Dear Marta,

A Ni contact on n-GaN with wide growth domains has two effective barriers, one from capacitance and one from current. If one condition of the contact changes, which of the two moves, in which direction and by how much? I take six changes, each made alone from the same reference state. For each I reason out the sign first and then calculate the size. The two formulas behind the answers come first.

CONVENTIONS AND PREMISES

Barriers and band bendings are in volts. The elementary charge q is positive, V is positive in forward bias, and V_T = kT/q. The distance from the Fermi level up to the conduction band edge in the neutral GaN is ζ. A domain with barrier φ then has the band bending

ψ = φ − ζ − V.

Each domain has one barrier, independent of bias. The domains are much wider than the depletion width W, so each is treated as a one-dimensional diode and the strips along the borders are left out. The doping N is uniform and fully ionised, the depletion edge is sharp, and no trap charge follows the test signal. Over the contact area the barriers follow a Gaussian with mean φ_m and standard deviation s, cut off at six standard deviations on either side. The mean band bending is U = φ_m − ζ − V, and s is small compared with U.

The current is thermionic emission with one Richardson constant A for all domains. Image-force lowering, tunnelling and series resistance are left out.

THE BARRIER FROM CAPACITANCE

One domain holds the depletion charge √(2qεNψ) per area. Its derivative with respect to ψ is the capacitance per area, √(qεN/(2ψ)). All domains see the same bias and their charges add, so the contact has

C = √(qεN/2) ⟨ψ^(−1/2)⟩,

where the brackets denote the area average. Write ψ = U + δ with ⟨δ⟩ = 0 and ⟨δ²⟩ = s². To second order,

⟨ψ^(−1/2)⟩ = U^(−1/2) [1 + 3s²/(8U²)].

The correction is positive because ψ^(−1/2) is convex: a domain below the mean adds more capacitance than its mirror image above the mean takes away. Inverting and squaring gives

1/C² = (2/(qεN)) F(U), with F(U) = U − 3s²/(4U).

The plot therefore lies below the straight line of a uniform contact, and it approaches that line as U grows. Its slope with respect to U is F′ = 1 + 3s²/(4U²), steeper than the line. The tangent drawn at U reaches zero at the mean band bending

U₀ = U − F/F′ = [3s²/(2U)] / [1 + 3s²/(4U²)],

which is 3s²/(2U) to second order in s. The bias at this intercept is V₀ = φ_m − ζ − U₀. Adding ζ gives the capacitance barrier:

φ_C = φ_m − D_C, D_C = 3s²/(2U).

THE BARRIER FROM CURRENT

One domain carries the current density A T² exp(−φ/V_T) [exp(V/V_T) − 1]. The bias factor is common to all domains, so the average acts on exp(−φ/V_T) alone. For a Gaussian, completing the square gives

⟨exp(−φ/V_T)⟩ = exp[−φ_m/V_T + s²/(2V_T²)].

Setting this equal to exp(−φ_I/V_T) defines the current barrier:

φ_I = φ_m − D_I, D_I = s²/(2V_T) = q s²/(2kT).

This integral runs over the whole Gaussian; the effect of the cut is calculated below for the reference state.

Both deficits grow as s². They differ in the voltage that sets the scale: U for the capacitance, V_T for the current. Their ratio is

D_C/D_I = 3V_T/U.

THE REFERENCE STATE

The contact is at 300 K and zero bias. The model has an assumed mean barrier of 1.0 V, an assumed spread s of 0.06 V, an assumed ζ of 0.12 V, an assumed doping of 2 × 10¹⁶ cm⁻³ and an assumed domain width of 50000 nm. The depletion field points along the c axis of the GaN, for which the compiled static dielectric constant is 10.4 (Ioffe Institute).

These inputs give U = 0.880 V and W = 225 nm, so the domains are wide compared with W. The deficits are

D_C = 6.14 mV,
D_I = 69.6 mV.

The capacitance barrier is then 0.994 V and the current barrier 0.930 V. The capacitance deficit is less than a tenth of the current deficit.

Direct numerical averaging over the cut Gaussian checks both formulas. It gives 6.21 mV for the tangent and 69.6 mV for the current. The spread is larger than V_T here, which the current formula permits because the Gaussian average was not expanded in s/V_T.

CHANGE 1: THE TANGENT IS DRAWN AT REVERSE BIAS

Reasoning. Reverse bias adds the same voltage to the band bending of every domain. The differences between domains stay the same, but they become a smaller fraction of the mean. The capacitances move closer together, the plot moves closer to the straight line, and φ_C rises towards φ_m. The current barrier, still read in forward bias, contains no trace of where the tangent was drawn, so it stays.

Calculation. At a reverse bias of 4 V the mean band bending is 4.88 V. D_C scales as 1/U and falls to 1.11 mV. The capacitance barrier rises by 5.03 mV, and D_I does not change. The depletion width grows to 530 nm, still small compared with the domain width.

This change also yields the spread from capacitance alone. With tangents at U and U′,

s² = (2/3) [φ_C(U′) − φ_C(U)] / (1/U − 1/U′).

If the two barriers come from the direct numerical average, this formula returns s = 60.4 mV, against the 60 mV put into the model.

CHANGE 2: THE CONTACT IS HEATED AT ZERO BIAS

Reasoning. Let φ_m, s and N stay fixed. A larger V_T weakens the preference of the current for low barriers, so φ_I rises. The capacitance formula contains no V_T, yet φ_C does not stay put. In the neutral GaN the Fermi level moves away from the conduction band as the temperature rises, ζ grows, and U shrinks. A smaller U means a larger D_C, so φ_C falls. The two barriers move towards each other.

Calculation. For Boltzmann statistics and a parabolic band with a fixed mass, ζ = V_T ln(N_c/N), and the effective density of states N_c grows as T^(3/2). Between the temperatures T and T′ this gives

ζ′ = (T′/T) [ζ + (3/2) V_T ln(T′/T)].

At 400 K, ζ becomes 0.175 V and U becomes 0.825 V. The deficits are then

D_C = 6.54 mV,
D_I = 52.2 mV.

The current barrier rises by 17.4 mV, and the capacitance barrier falls by 0.408 mV. If you apply enough reverse bias to restore the old U, the second shift vanishes and the first remains.

CHANGE 3: THE SPREAD IS HALVED

Reasoning. Both deficits are proportional to s²: D_C to second order in s, D_I through the full Gaussian average. Halving s at fixed φ_m therefore removes three quarters of each deficit. Both barriers rise, and the current barrier rises further because it had the larger deficit.

Calculation. The new deficits are

D_C = 1.53 mV,
D_I = 17.4 mV.

The capacitance barrier rises by 4.60 mV and the current barrier by 52.2 mV. The ratio D_C/D_I keeps its value of 0.0881, since s cancels from it.

The spread s is varied in the plot at zero bias, with φ_m = 1.0 V, ζ = 0.12 V and T = 300 K held fixed. Both barriers start at φ_m when the spread vanishes and fall as s grows, the current barrier much faster. Going left from the reference spread of 60 mV, you see both rise and the gap between them close.

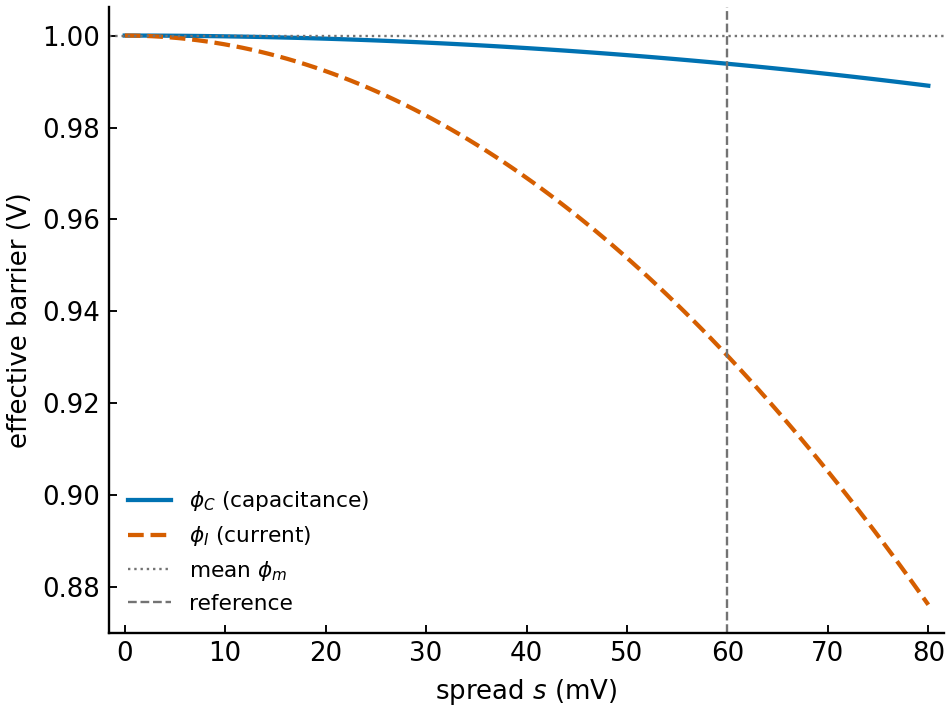

CHANGE 4: THE DOPING IS RAISED AT ZERO BIAS

Reasoning. The doping multiplies the capacitance of every domain by the same factor. This changes the slope of the 1/C² plot but not the place where its tangent reaches zero. An indirect effect remains: heavier doping brings the Fermi level closer to the conduction band, so ζ falls and U rises. D_C shrinks and φ_C rises, but only logarithmically with N. Under the stated premises the current barrier does not respond.

Calculation. Raising N by a factor r changes ζ by −V_T ln r. For r = 4, ζ falls to 0.0842 V, which is still more than 3V_T, and U rises to 0.916 V. The capacitance deficit becomes 5.90 mV, so φ_C rises by 0.240 mV. D_I stays at 69.6 mV.

The depletion width responds more strongly. It scales as √(U/N) and falls from 225 nm to 115 nm, so the domains become wider in units of W.

CHANGE 5: EVERY BARRIER RISES BY THE SAME AMOUNT

Reasoning. A rigid shift of the distribution leaves s unchanged. The current average acquires one common factor, so φ_I follows the shift one for one. The capacitance barrier follows it too, and gains a little more: the shift raises U, and a larger U reduces D_C. The response of φ_C is therefore greater than one for one.

Calculation. For a shift of 0.1 V at zero bias, U becomes 0.980 V and D_C becomes 5.51 mV. The changes are

φ_I: +100.00 mV,
φ_C: +100.63 mV.

For a small shift the excess follows from the derivative: dφ_C/dφ_m = 1 + 3s²/(2U²).

CHANGE 6: ONE CAPACITANCE VALUE REPLACES THE TANGENT

Reasoning. Suppose N is known independently, and you convert a single capacitance into a band bending with the formula for a uniform contact. You then use the height of the plot and not its slope. The height lies too low, which lowers the barrier. The tangent has this same error and a second one: it is too steep, so it reaches zero too early on the way down to small U. Dropping the tangent removes the second error, and the barrier rises.

Calculation. The single value returns F(U) as the band bending, so its deficit is U − F = 3s²/(4U), half of D_C. In the reference state this is 3.07 mV instead of 6.14 mV. The barrier rises by 3.07 mV. The current barrier is untouched.

The excess slope also enters the doping read from the tangent. That doping is N/[1 + 3s²/(4U²)], which lies 0.347 percent below the true N.

THE RESPONSES SIDE BY SIDE

The last entry in each line is the separation of the two barriers, φ_C − φ_I = D_I − D_C. For change 6, φ_C is the barrier from the single capacitance value. All values are in mV.

Reference: D_C 6.14; D_I 69.6; separation 63.5
1. Reverse bias: D_C 1.11; D_I 69.6; separation 68.5
2. Heating: D_C 6.54; D_I 52.2; separation 45.7
3. Half the spread: D_C 1.53; D_I 17.4; separation 15.9
4. More doping: D_C 5.90; D_I 69.6; separation 63.7
5. Higher barriers: D_C 5.51; D_I 69.6; separation 64.1
6. Single value: D_C 3.07; D_I 69.6; separation 66.6

Heating and a smaller spread both bring the barriers together, but the capacitance barrier tells them apart. At zero bias it falls on heating and rises when the spread shrinks.

Jonas